# Appendix: How the Raman tensor of diamond responds to its bond parameters

## 1. Premises and conventions

The primitive cell of diamond holds two atoms, A and B, and four bonds of length $R$. With the origin on an A atom, the unit vectors from A to its four B neighbours are

$$
\hat r^{(1)}=\tfrac{1}{\sqrt3}(1,1,1),\quad
\hat r^{(2)}=\tfrac{1}{\sqrt3}(1,-1,-1),\quad
\hat r^{(3)}=\tfrac{1}{\sqrt3}(-1,1,-1),\quad
\hat r^{(4)}=\tfrac{1}{\sqrt3}(-1,-1,1).
$$

In the zone-centre optical mode the two sublattices move rigidly against each other. The relative displacement $\mathbf u=\mathbf u_B-\mathbf u_A$ is the same in every cell, so every bond vector changes from $R\hat r$ to $R\hat r+\mathbf u$. Defining $\mathbf u$ with the opposite sign would reverse the sign of the coefficient $P$ derived below.

The electronic polarisability of the cell is taken as the sum of four bond tensors,

$$
\alpha_{ij}=\sum_{b=1}^{4}\left[\alpha_\perp\delta_{ij}+(\alpha_\parallel-\alpha_\perp)\,\hat r_i\hat r_j\right]_b ,
$$

where $\alpha_\parallel$ and $\alpha_\perp$ are real functions of the bond length alone. Polarisabilities are given as volumes, that is, divided by $4\pi\varepsilon_0$. A prime denotes $d/dR$, and $\Delta=\alpha_\parallel-\alpha_\perp$ is the bond anisotropy.

## 2. The Raman tensor

To first order in $\mathbf u$, a bond changes its length and its direction by

$$
\delta R=\hat r\cdot\mathbf u,\qquad
\delta\hat r_i=\frac{u_i-\hat r_i(\hat r\cdot\mathbf u)}{R}.
$$

The tensor of one bond therefore changes by

$$
\delta\alpha_{ij}^{(b)}=\alpha_\perp'(\hat r\cdot\mathbf u)\delta_{ij}
+\left(\Delta'-\frac{2\Delta}{R}\right)(\hat r\cdot\mathbf u)\hat r_i\hat r_j
+\frac{\Delta}{R}(u_i\hat r_j+\hat r_iu_j).
$$

The first and third terms are linear in $\hat r$, and they cancel in the sum because $\sum_b\hat r=0$. The second term is cubic in $\hat r$ and survives through

$$
\sum_b\hat r_i\hat r_j\hat r_k=\frac{4}{3\sqrt3}\,|\epsilon_{ijk}| ,
$$

where $\epsilon_{ijk}$ is the Levi-Civita symbol. The result is

$$
\delta\alpha_{ij}=P\sum_k|\epsilon_{ijk}|\,u_k,\qquad
P=\frac{\partial\alpha_{xy}}{\partial u_z}=\frac{4}{3\sqrt3}\,G,\qquad
G=\alpha_\parallel'-\alpha_\perp'-\frac{2(\alpha_\parallel-\alpha_\perp)}{R}.
$$

The two parts of $G$ have separate origins. For $\mathbf u$ along $+z$, bonds 1 and 4 lengthen, and these are the bonds with $\hat r_x\hat r_y>0$. If $\Delta'>0$, their stretching raises $\alpha_{xy}$. They also turn towards $z$, which reduces $\hat r_x\hat r_y$ and, for $\Delta>0$, lowers $\alpha_{xy}$. Bonds 2 and 3 shorten and turn away from $z$; since their $\hat r_x\hat r_y$ is negative, they add contributions of the same signs. Stretching and turning thus compete:

$$
G=\Delta'-\frac{2\Delta}{R}=R^2\frac{d}{dR}\left(\frac{\Delta}{R^2}\right).
$$

## 3. The question

Consider a model of diamond with these assumed bond parameters: $R=$ 1.5 Å, $\alpha_\parallel=$ 1.2 Å³ and $\alpha_\perp=$ 0.6 Å³. Near this length the polarisabilities are assumed to follow power laws, $\alpha_\parallel\propto R^{n_\parallel}$ and $\alpha_\perp\propto R^{n_\perp}$, with assumed exponents $n_\parallel=$ 2.5 and $n_\perp=$ 1.

From $\alpha'=n\alpha/R$ follow $\alpha_\parallel'=$ 2.00 Å² and $\alpha_\perp'=$ 0.400 Å². The stretching part is $\Delta'=$ 1.60 Å² and the turning part is $2\Delta/R=$ 0.800 Å². Hence $G=$ 0.800 Å² and $P=$ 0.616 Å².

**How does the Raman response change, in sign and size, when one of the following changes is made and everything else is kept?**

- (a) The derivative $\alpha_\parallel'$ is raised by 10 %.
- (b) Both derivatives, $\alpha_\parallel'$ and $\alpha_\perp'$, are raised by the same amount, equal to the increment in (a).
- (c) The polarisability $\alpha_\parallel$ is raised by 10 % at fixed derivatives.
- (d) A hydrostatic pressure of 10 GPa is applied.
- (e) The bond along [111] in every cell is made more polarisable by 10 %, in both components and at all lengths.
- (f) The displacement is turned from [001] to [111] at fixed length.

## 4. Answers

### (a) A stronger parallel derivative

**Reasoning.** Raising $\alpha_\parallel'$ strengthens stretching and leaves turning as it was. Stretching already prevails, since $G>0$, so $P$ must rise. The relative effect is amplified, because $G$ is a difference and $\alpha_\parallel'$ is 2.50 times as large as $G$. The relative change of $P$ is the relative change of $\alpha_\parallel'$ times this ratio.

**Calculation.** The new coefficient is $P=$ 0.770 Å², a rise of 25.0 %.

### (b) An equal shift of both derivatives

**Reasoning.** An equal increment $\eta$ of both derivatives adds $\eta\,(\hat r\cdot\mathbf u)\,\delta_{ij}$ to the change of each bond tensor. This is an isotropic change, positive for bonds that lengthen and negative for bonds that shorten. The sum of $\hat r\cdot\mathbf u$ over the four bonds vanishes, so no response is expected.

**Calculation.** With $\eta=$ 0.200 Å², the increment cancels in $\alpha_\parallel'-\alpha_\perp'$, and $P$ stays at 0.616 Å². The same increment that produced the whole effect in (a) has no effect when the perpendicular component shares it.

The mean bond polarisability $\bar\alpha=(\alpha_\parallel+2\alpha_\perp)/3$ drops out for the same reason. Written in terms of $\bar\alpha$ and $\Delta$, the coefficient $P$ contains $\Delta'$ and $\Delta$, but not $\bar\alpha'$.

### (c) A larger parallel polarisability

**Reasoning.** At fixed derivatives, a larger $\alpha_\parallel$ increases the anisotropy and with it the turning part. Turning opposes stretching, so $P$ must fall, although the bond has become more polarisable. The relative change is

$$
\frac{\delta P}{P}=-\frac{2\,\delta\alpha_\parallel}{R\,G}.
$$

**Calculation.** The new coefficient is $P=$ 0.493 Å², a fall of 20.0 %.

Because $P$ is linear in $\alpha_\parallel$, the change can be continued to the point where stretching and turning balance, $\Delta=R\Delta'/2$. This requires a rise of $\alpha_\parallel$ by 50.0 %. Beyond it, $P$ is negative: the same displacement then lowers $\alpha_{xy}$.

The relative increase $f$, of $\alpha_\parallel'$ in (a) and of $\alpha_\parallel$ in (c), is the horizontal axis of the figure, which shows $P$ for changes (a) to (c); in (b) both derivatives receive the same increment as $\alpha_\parallel'$ in (a). The bond length $R=$ 1.5 Å and $\alpha_\perp=$ 0.6 Å³ are held fixed, and all other quantities not raised keep their starting values. From a common starting point, $P$ rises in (a), stays constant in (b) and falls in (c), where it changes sign at $f=$ 50.0 %.

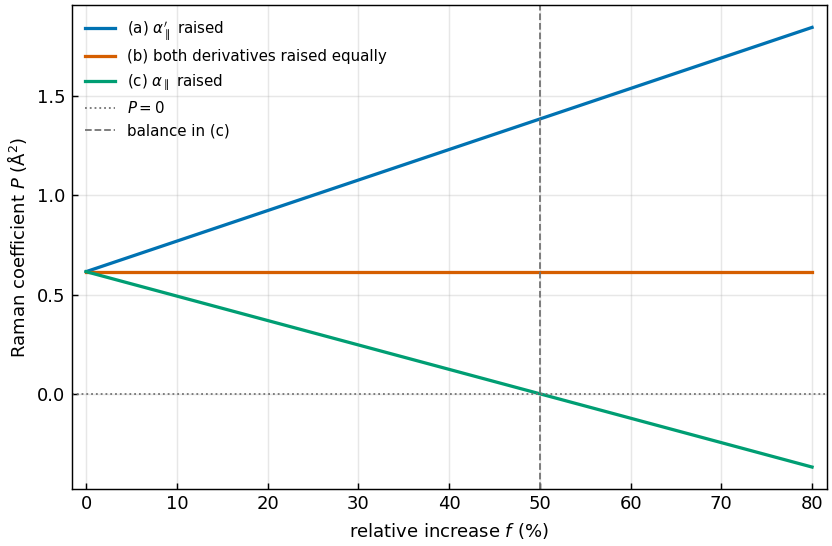

### (d) Hydrostatic pressure

**Reasoning.** Hydrostatic pressure preserves the cubic symmetry, so the bonds shorten without turning. In linear elasticity the relative shortening is

$$
e=\frac{p}{C_{11}+2C_{12}} .
$$

Inserting the power laws into $P$ gives

$$
P=\frac{4}{3\sqrt3}\,\frac{(n_\parallel-2)\,\alpha_\parallel+(2-n_\perp)\,\alpha_\perp}{R}.
$$

The parallel part varies as $R^{\,n_\parallel-1}$ and falls on compression. The perpendicular part varies as $R^{\,n_\perp-1}$, which is constant for $n_\perp=1$. At the starting length the parallel part supplies a fraction 0.500 of $P$. The logarithmic slope $d\ln P/d\ln R$ is this fraction times $n_\parallel-1$, which gives 0.750. The coefficient should therefore fall by 0.750 times the relative shortening.

The response per unit volume behaves differently. The cell volume varies as $R^3$, so $P/V$ has the logarithmic slope −2.25. It should rise on compression.

**Calculation.** The elastic constants compiled for diamond at 300 K by the Ioffe Institute are $C_{11}=$ 1079 GPa and $C_{12}=$ 124 GPa. They give $e=$ 0.754 %. Evaluated at the shortened bond, $P$ falls by 0.564 %, while $P/V$ rises by 1.72 %. The sign of the pressure effect thus depends on whether the response is counted per cell or per volume.

### (e) One bond made different

**Reasoning.** Let $\mathbf u$ remain along $z$ with its length prescribed, and let the bond directions stay tetrahedral. For the $xy$ element, each bond contributes $\hat r_x\hat r_y\hat r_z\,G=G/(3\sqrt3)$, a quarter of $P$. Strengthening one bond by a fraction $f$ should therefore raise $P$ by the fraction $f/4$.

A second effect has no counterpart in the original crystal. The cancellation in (b) relied on four equal bonds. With one bond stronger, its isotropic change is no longer balanced, and the trace of the polarisability responds to the displacement:

$$
\frac{\partial}{\partial u_z}\sum_i\alpha_{ii}=\frac{f}{\sqrt3}\left(\alpha_\parallel'+2\alpha_\perp'\right).
$$

Its sign is positive here, because a displacement along $+z$ lengthens the [111] bond and both derivatives are positive.

**Calculation.** The coefficient rises by 2.50 % to 0.631 Å². The trace derivative goes from zero to 0.162 Å², which is 10.5 times the increase of $P$. In this model the loss of equivalence shows more strongly in the trace than in the $xy$ element.

### (f) Another direction of displacement

**Reasoning.** The three zone-centre optical modes of diamond are degenerate, so $\mathbf u$ may point in any direction. For $\mathbf u$ along [111] each Cartesian component is $u/\sqrt3$. The $xy$ element must fall, since it responds to $u_z$ alone, while equal $xz$ and $yz$ elements appear. The sum of the squares of all tensor elements is $2P^2u^2$ for every direction, so the response is redistributed among the elements.

**Calculation.** The $xy$ element falls by 42.3 %. The principal values of $\delta\alpha$ change from $Pu$, $0$, $-Pu$ to

$$
\frac{2Pu}{\sqrt3},\qquad-\frac{Pu}{\sqrt3},\qquad-\frac{Pu}{\sqrt3}.
$$

The largest principal value rises by 15.5 %. It belongs to light polarised along the displacement. These ratios follow from the form of the tensor and are independent of the assumed bond parameters.

## 5. Summary of the responses

| Change | Quantity | Response | Cause |
|---|---|---|---|
| (a) $\alpha_\parallel'$ raised | $P$ | +25.0 % | stronger stretching part |
| (b) both derivatives raised equally | $P$ | 0 | isotropic changes cancel |
| (c) $\alpha_\parallel$ raised | $P$ | −20.0 % | stronger turning part |
| (d) pressure | $P$ | −0.564 % | parallel part falls with $R$ |
| (d) pressure | $P/V$ | +1.72 % | cell volume shrinks faster than $P$ |
| (e) one bond stronger | $P$ | +2.50 % | one of four equal contributions grows |
| (f) $\mathbf u$ turned to [111] | $xy$ element | −42.3 % | smaller $u_z$ |